A straight model chain of atoms, spaced $a=0.25$ nm apart, is held under tension $T$ and resists bending with an energy $B(1+\cos\theta)$ at each bond angle $\theta$. A small sideways wave of wavenumber $q$ runs along it. Its energy velocity can be found from the slope of its frequency curve, or by dividing the energy current by the energy stored per length. The second route needs a rule for which atom's motion does the work, and two such rules are drawn here.

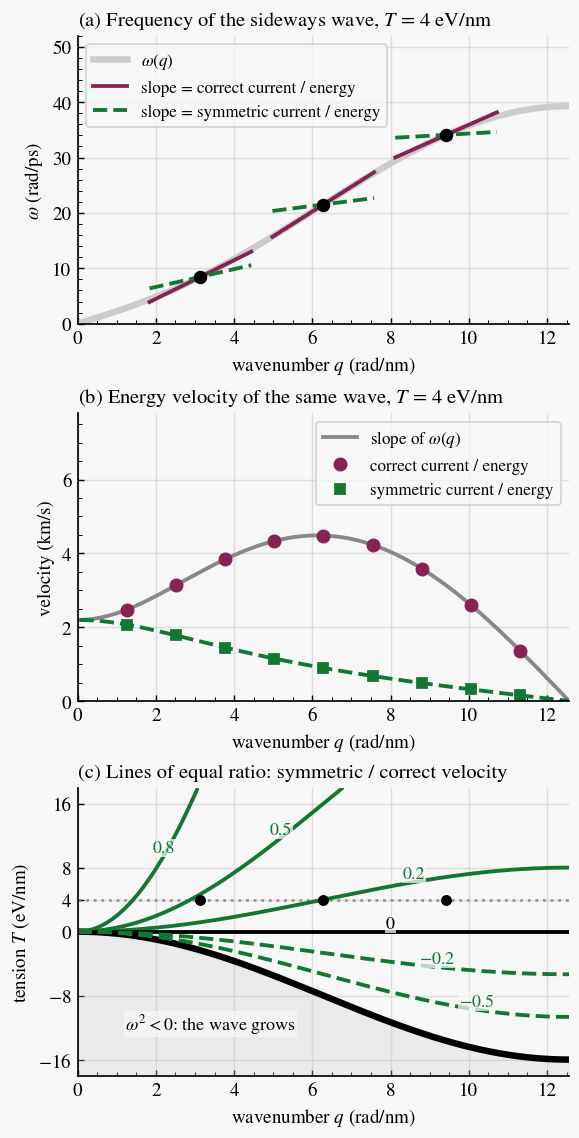

**The slope.** Tension penalises differences in height between neighbours, and stiffness penalises changes in that difference. With atomic mass $m$ and $s=\sin(qa/2)$, Newton's law gives

$$m\omega^2=\frac{4Ts^2}{a}+\frac{16Bs^4}{a^2}.$$

Differentiating gives the energy velocity

$$v=\frac{\sin(qa)}{m\omega}\left(T+\frac{8Bs^2}{a}\right).$$

Stiffness bends the curve in (a) upward at first. At the right edge $\sin(qa)=0$, neighbours move in opposition, and the slope vanishes.

**The current.** Power is force times velocity. In a bent triplet, the two outer atoms feel equal sideways forces at opposite lever arms, so energy passes along only because they move at different velocities. The correct current keeps each atom's own velocity, and its dots in (b) fall on the slope. The symmetric current uses the mean velocity of the triplet, and the bending term cancels. Only $T$ survives in the bracket, so the ratio of symmetric to correct velocity is

$$R=\frac{T}{T+8Bs^2/a}.$$

**Stiffness from the missing current.** At the middle black dot $qa=\pi/2$, so $s^2=1/2$ and

$$B=\frac{aT}{4}\left(\frac1R-1\right).$$

Compare the climbs of the two short lines through that dot in (a), or read the label of the contour through it in (c). Either value of $R$ gives $B\approx1$ eV.

**Stiffness from buckling.** Now follow the thick black border in (c) to the right edge, where $s=1$. There compression has just cancelled the restoring force. Setting $\omega^2=0$ gives $B=-aT/4$, and the tension read at that end returns 1 eV again. An error in an energy current and the onset of an instability measure the same constant.

**Why they agree.** Solving the ratio for tension gives

$$T=\frac{8Bs^2}{a}\,\frac{R}{1-R},$$

so every contour is the same $\sin^2$ curve, stretched vertically. The border, $T=-4Bs^2/a$, belongs to this family: it is the limit $R=-1$. As a wave nears buckling, the symmetric rule approaches the right speed in the wrong direction.

Under compression this describes single waves that still oscillate. Move left from any of them at fixed $T$ and you enter the grey region, where longer waves grow and a long chain would not stay straight.